# Ramp lag along a column ramp line driven from both ends

## 1. Premises and conventions

A ramp line runs past the column comparators of an image sensor. Each comparator compares the local line voltage with its own pixel level. Identical ramp sources drive the two ends.

- **Line.** Two equal half-lines meet at the middle. Each has total resistance $R$ and total capacitance $C$ to a fixed potential, both spread uniformly. Comparator input capacitance is counted in $C$. Inductance and shunt leakage are set to zero.
- **Position.** $y$ runs from $0$ at the left source to $2$ at the right source. On either half, $x$ is the fractional distance from the nearer source: $x=y$ on the left, $x=2-y$ on the right. The middle is $x=1$.
- **Drive.** Both sources are ideal and supply $u(t)=st$ for $t\ge 0$, with constant $s>0$. Voltages are measured from the ramp's starting level, and the whole line is at zero at $t=0$. A falling ramp follows by reversing the sign of every voltage.
- **Lag.** $d=u-v$, where $v$ is the local line voltage. A positive lag means that the line is behind the source.
- **Smoothness.** Solutions are continuous for $t\ge0$, and for $t>0$ they have continuous derivatives up to the ends of the line.

**Claim.** The lag settles to

$$d_\infty(x)=sRC\left(x-\frac{x^2}{2}\right),$$

which is $sRC/2$ at the middle. The slowest time constant of the settling is $\tau_0=4RC/\pi^2$. Here $R$ and $C$ belong to one half-line.

## 2. Line equation

Let $I(y,t)$ be the current toward increasing $y$. Take a section $a<y<b$. Since $y$ counts half-lines, the section has resistance $R(b-a)$ and capacitance $C(b-a)$.

Ohm's law along the section:

$$v(a,t)-v(b,t)=R\int_a^b I\,dy .$$

Charge conservation on the section:

$$\frac{d}{dt}\,C\int_a^b v\,dy=I(a,t)-I(b,t).$$

Divide both by $b-a$ and let $b\to a$:

$$\frac{\partial v}{\partial y}=-RI,\qquad \frac{\partial I}{\partial y}=-C\frac{\partial v}{\partial t}.$$

Differentiate the first and insert the second:

$$RC\,\frac{\partial v}{\partial t}=\frac{\partial^2 v}{\partial y^2}. \tag{1}$$

The conditions are $v(0,t)=v(2,t)=st$ and $v(y,0)=0$.

## 3. Two-ended drive reduces to an open half-line

**Uniqueness.** Let $w$ be the difference of two solutions of this problem. Then $w$ obeys (1), vanishes at both ends and starts at zero. Put $E(t)=\tfrac12\int_0^2 w^2\,dy$. For $t>0$, integration by parts gives

$$RC\,\frac{dE}{dt}=\int_0^2 w\,\frac{\partial^2 w}{\partial y^2}\,dy
=\left[w\frac{\partial w}{\partial y}\right]_0^2-\int_0^2\left(\frac{\partial w}{\partial y}\right)^2dy\le 0,$$

because the bracket vanishes. Now $E$ is continuous, starts at zero, cannot grow and cannot be negative. Hence $E=0$ and $w=0$.

**Symmetry.** The mirrored function $v(2-y,t)$ obeys (1) and the same conditions. By uniqueness it equals $v(y,t)$. Differentiating $v(y,t)=v(2-y,t)$ at $y=1$ gives

$$\left.\frac{\partial v}{\partial y}\right|_{y=1}=-\left.\frac{\partial v}{\partial y}\right|_{y=1}=0 .$$

No current crosses the middle. Each half therefore behaves as a line driven at $x=0$ and open at $x=1$.

**Equation for the lag.** With $v=st-d$, equation (1) becomes

$$RC\,\frac{\partial d}{\partial t}=\frac{\partial^2 d}{\partial x^2}+sRC, \tag{2}$$

$$d(0,t)=0,\qquad \frac{\partial d}{\partial x}(1,t)=0,\qquad d(x,0)=0 .$$

The energy argument applies here too: the boundary term vanishes at $x=0$ through $w=0$ and at $x=1$ through $\partial w/\partial x=0$. So (2) has at most one solution.

## 4. Settled lag

Look for a lag that does not change in time. Equation (2) reduces to $d_\infty''=-sRC$. Integrate from the open end, where the slope is zero:

$$d_\infty'(x)=sRC(1-x).$$

Integrate from the driven end, where the lag is zero:

$$d_\infty(x)=sRC\left(x-\frac{x^2}{2}\right). \tag{3}$$

**Reading by current.** In the settled state every point of the line rises at rate $s$. The current at $x$ charges the capacitance $C(1-x)$ between $x$ and the middle, so it is $sC(1-x)$. The lag is the accumulated resistive drop:

$$\int_0^x R\,sC(1-x')\,dx'=sRC\left(x-\frac{x^2}{2}\right).$$

This reproduces (3). At $x=0$ each source delivers $sC$.

It remains to show that the line reaches this state from rest, and how fast.

## 5. Transient

Let $q=d_\infty-d$ be the part of the lag still to be built up. Subtracting (2) from the equation for $d_\infty$ removes the constant term:

$$RC\,\frac{\partial q}{\partial t}=\frac{\partial^2 q}{\partial x^2},\qquad q(0,t)=0,\quad \frac{\partial q}{\partial x}(1,t)=0,\quad q(x,0)=d_\infty(x).$$

**Modes.** Insert $q=\varphi(x)e^{-t/\tau}$ and write $\lambda=RC/\tau$. Then $\varphi''=-\lambda\varphi$, with $\varphi(0)=0$ and $\varphi'(1)=0$. Multiply by $\varphi$ and integrate by parts:

$$\lambda\int_0^1\varphi^2dx=\int_0^1\varphi'^2dx .$$

The right side is positive: if it were zero, $\varphi$ would be constant, and $\varphi(0)=0$ would make it vanish. Thus $\lambda=k^2>0$. The condition at $x=0$ selects $\sin kx$, and the condition at $x=1$ requires $\cos k=0$. Therefore

$$k_n=\left(n+\tfrac12\right)\pi,\qquad \tau_n=\frac{RC}{k_n^2},\qquad n=0,1,2,\dots$$

The smallest $k_n$ gives the largest time constant:

$$\tau_0=\frac{4RC}{\pi^2}. \tag{4}$$

**Expansion of the initial condition.** Write $f(x)=x-x^2/2=x(2-x)/2$. Continued to $0\le x\le2$, this function is symmetric about $x=1$ and vanishes at both ends. Its odd continuation with period $4$ is continuous and piecewise smooth, so Fourier's theorem gives a sine series in $\sin(m\pi x/2)$ that converges to $f$. Symmetry about $x=1$ removes even $m$. The remaining functions are the modes $\sin k_nx$.

On $0\le x\le1$ these modes are orthogonal, and $\int_0^1\sin^2k_nx\,dx=\tfrac12$. The coefficient of $\sin k_nx$ in $f$ is therefore $2\int_0^1 f\sin k_nx\,dx$. Integrate by parts twice, using $f(0)=0$, $f'(1)=0$, $\cos k_n=0$ and $f''=-1$:

$$\int_0^1 f\sin k_nx\,dx=\frac1{k_n}\int_0^1f'\cos k_nx\,dx
=\frac1{k_n^2}\int_0^1\sin k_nx\,dx=\frac1{k_n^3}.$$

In the first step the boundary term $-f\cos(k_nx)/k_n$ vanishes at both ends. In the second, $f'\sin(k_nx)/k_n$ does.

**Full solution.** Each mode decays with its own time constant, so

$$q(x,t)=2sRC\sum_{n=0}^{\infty}\frac{\sin k_nx}{k_n^3}\,e^{-k_n^2t/RC}, \tag{5}$$

$$d(x,t)=sRC\left[x-\frac{x^2}{2}-2\sum_{n=0}^{\infty}\frac{\sin k_nx}{k_n^3}\,e^{-k_n^2t/RC}\right]. \tag{6}$$

The sum of $1/k_n^3$ converges, so (5) converges uniformly for $t\ge0$ and is continuous there. For $t>0$ the exponentials permit differentiation term by term. Hence (6) satisfies (2) and its conditions, and uniqueness makes it the solution.

As $t\to\infty$, $q\to0$ and $d\to d_\infty$. The first coefficient is not zero, and

$$q(x,t)\,e^{t/\tau_0}\to \frac{16}{\pi^3}\,sRC\,\sin\frac{\pi x}{2}.$$

The time constant $\tau_0$ therefore governs the late approach at every $x>0$. This completes the proof of the claim.

How does the lag build up along the whole line after the ramps start? The plot shows (6), divided by $sRC$ and continued symmetrically over both halves, at four fixed times together with the settled lag (3). The lag stays zero at the two sources and grows toward the settled parabola, with the largest lag always at the middle.

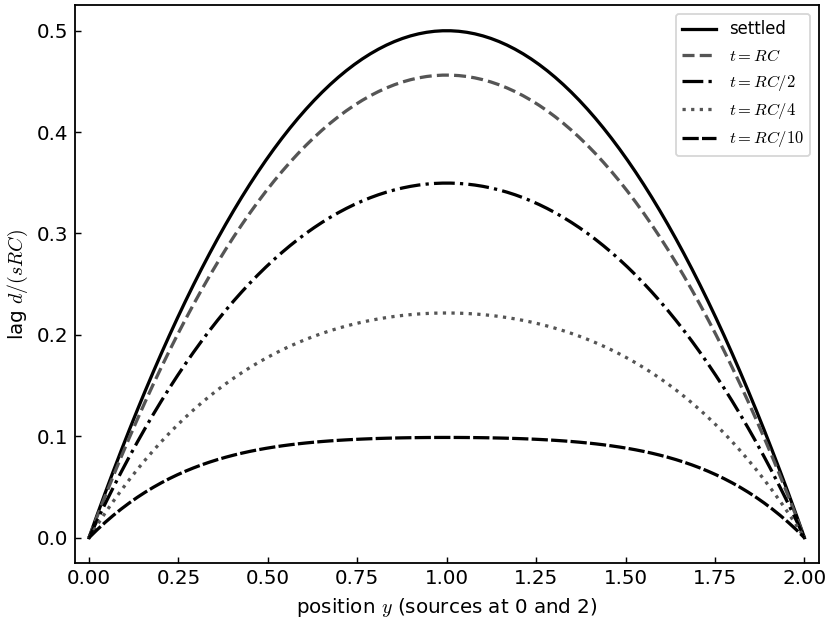

## 6. A settling time for the whole line

**At the middle.** Since $\sin k_n=(-1)^n$, the series (5) alternates at $x=1$, and its terms decrease in magnitude. Its sum lies between zero and its first term:

$$0<q(1,t)<\frac{16}{\pi^3}\,sRC\,e^{-t/\tau_0}. \tag{7}$$

**Elsewhere.** Let $p=\partial q/\partial x$. From (5),

$$p(x,t)=2sRC\sum_{n=0}^{\infty}\frac{\cos k_nx}{k_n^2}\,e^{-k_n^2t/RC}.$$

This series also converges uniformly for $t\ge0$. Continued evenly to $-1\le x\le1$, it obeys $RC\,\partial p/\partial t=\partial^2p/\partial x^2$, vanishes at $x=\pm1$ and starts from $sRC(1-|x|)\ge0$. The minimum principle for the diffusion equation places the minimum of $p$ on the initial line or at the ends, where $p\ge0$. So $p\ge0$ throughout, $q$ does not decrease with $x$, and

$$0\le q(x,t)\le q(1,t).$$

The bound (7) thus covers the whole line.

**Settling time.** Require the unbuilt lag to be at most a fraction $\varepsilon$ of the settled middle lag $sRC/2$, with $0<\varepsilon<1$. By (7) it suffices that $(32/\pi^3)e^{-t/\tau_0}\le\varepsilon$, or

$$t\ge t_\varepsilon=\tau_0\ln\frac{32}{\pi^3\varepsilon}. \tag{8}$$

## 7. From voltage lag to fixed pattern

Let an ideal comparator at $x$ fire at a time $t_c$ when $v(x,t_c)=V$. Since $v=st-d_\infty+q$,

$$t_c=\frac Vs+T(x)-\frac{q(x,t_c)}{s},\qquad T(x)=\frac{d_\infty(x)}{s}=RC\left(x-\frac{x^2}{2}\right). \tag{9}$$

Once $q$ has decayed, the firing delay is $T(x)$. It depends on position, but on neither the pixel level $V$ nor the ramp slope $s$. A counter with clock period $T_{\rm clk}$ sees a column offset of $T(x)/T_{\rm clk}$ periods, before rounding to an integer.

**Spread over the columns.** Let the columns be evenly and densely spaced, so that averages over columns become integrals over $x$. The two halves have the same distribution of delays. The mean is

$$\overline T=RC\int_0^1\left(x-\frac{x^2}{2}\right)dx=RC\left(\frac12-\frac16\right)=\frac{RC}{3}.$$

The mean square is

$$\overline{T^2}=(RC)^2\int_0^1\left(x^2-x^3+\frac{x^4}{4}\right)dx
=(RC)^2\left(\frac13-\frac14+\frac1{20}\right)=\frac{2}{15}(RC)^2 .$$

The variance is $(2/15-1/9)(RC)^2=(RC)^2/45$, and the standard deviation is

$$\sigma_T=\frac{RC}{3\sqrt5}. \tag{10}$$

**Difference of two conversions.** Convert a reset level $V_r$ and a signal level $V_s$ with two ramps of equal slope, each starting from a line at rest at the same level. Measure each firing time from the start of its own ramp. If both comparisons occur after settling, (9) gives

$$t_s-t_r=\frac{V_s-V_r}{s}.$$

The delay $T(x)$ cancels column by column. Before settling, the difference contains the further term $[q(x,t_r)-q(x,t_s)]/s$.

**One source instead of two.** Disconnect the right source and leave that end open. The left source now drives one open line of resistance $2R$ and capacitance $2C$. Equations (3) and (4), with these totals, give a farthest lag $s(2R)(2C)/2=2sRC$ and a slowest time constant $16RC/\pi^2$. Both are four times their two-ended values.

## 8. Numerical illustration

Each half-line has $R=$ 100 Ω and $C=$ 50 pF. The model ramp has an assumed span of 1 V and an assumed duration of 10 µs. The counter has an assumed clock period of 2 ns.

The slope is $s=$ 0.100 V/µs, and the half-line product is $RC=$ 5 ns. Equations (3) and (9) give:

| Distance $x$ from nearer source | Settled lag (mV) | Firing delay (ns) | Offset (clock periods) |
|---|---|---|---|
| $1/4$ | 0.109 | 1.09 | 0.547 |
| $1/2$ | 0.188 | 1.88 | 0.938 |
| $1$ (middle) | 0.250 | 2.50 | 1.25 |

The slowest time constant is $\tau_0=$ 2.03 ns. For a remaining fraction $\varepsilon=$ 0.01, equation (8) gives $t_\varepsilon=$ 9.40 ns, which is shorter than the ramp duration. Comparisons later than $t_\varepsilon$ meet this settling criterion at every column.

By (10), the delays have a standard deviation of 0.745 ns over the columns, or 0.373 clock periods. With one source disconnected, the farthest settled lag would rise from 0.250 mV to 1 mV.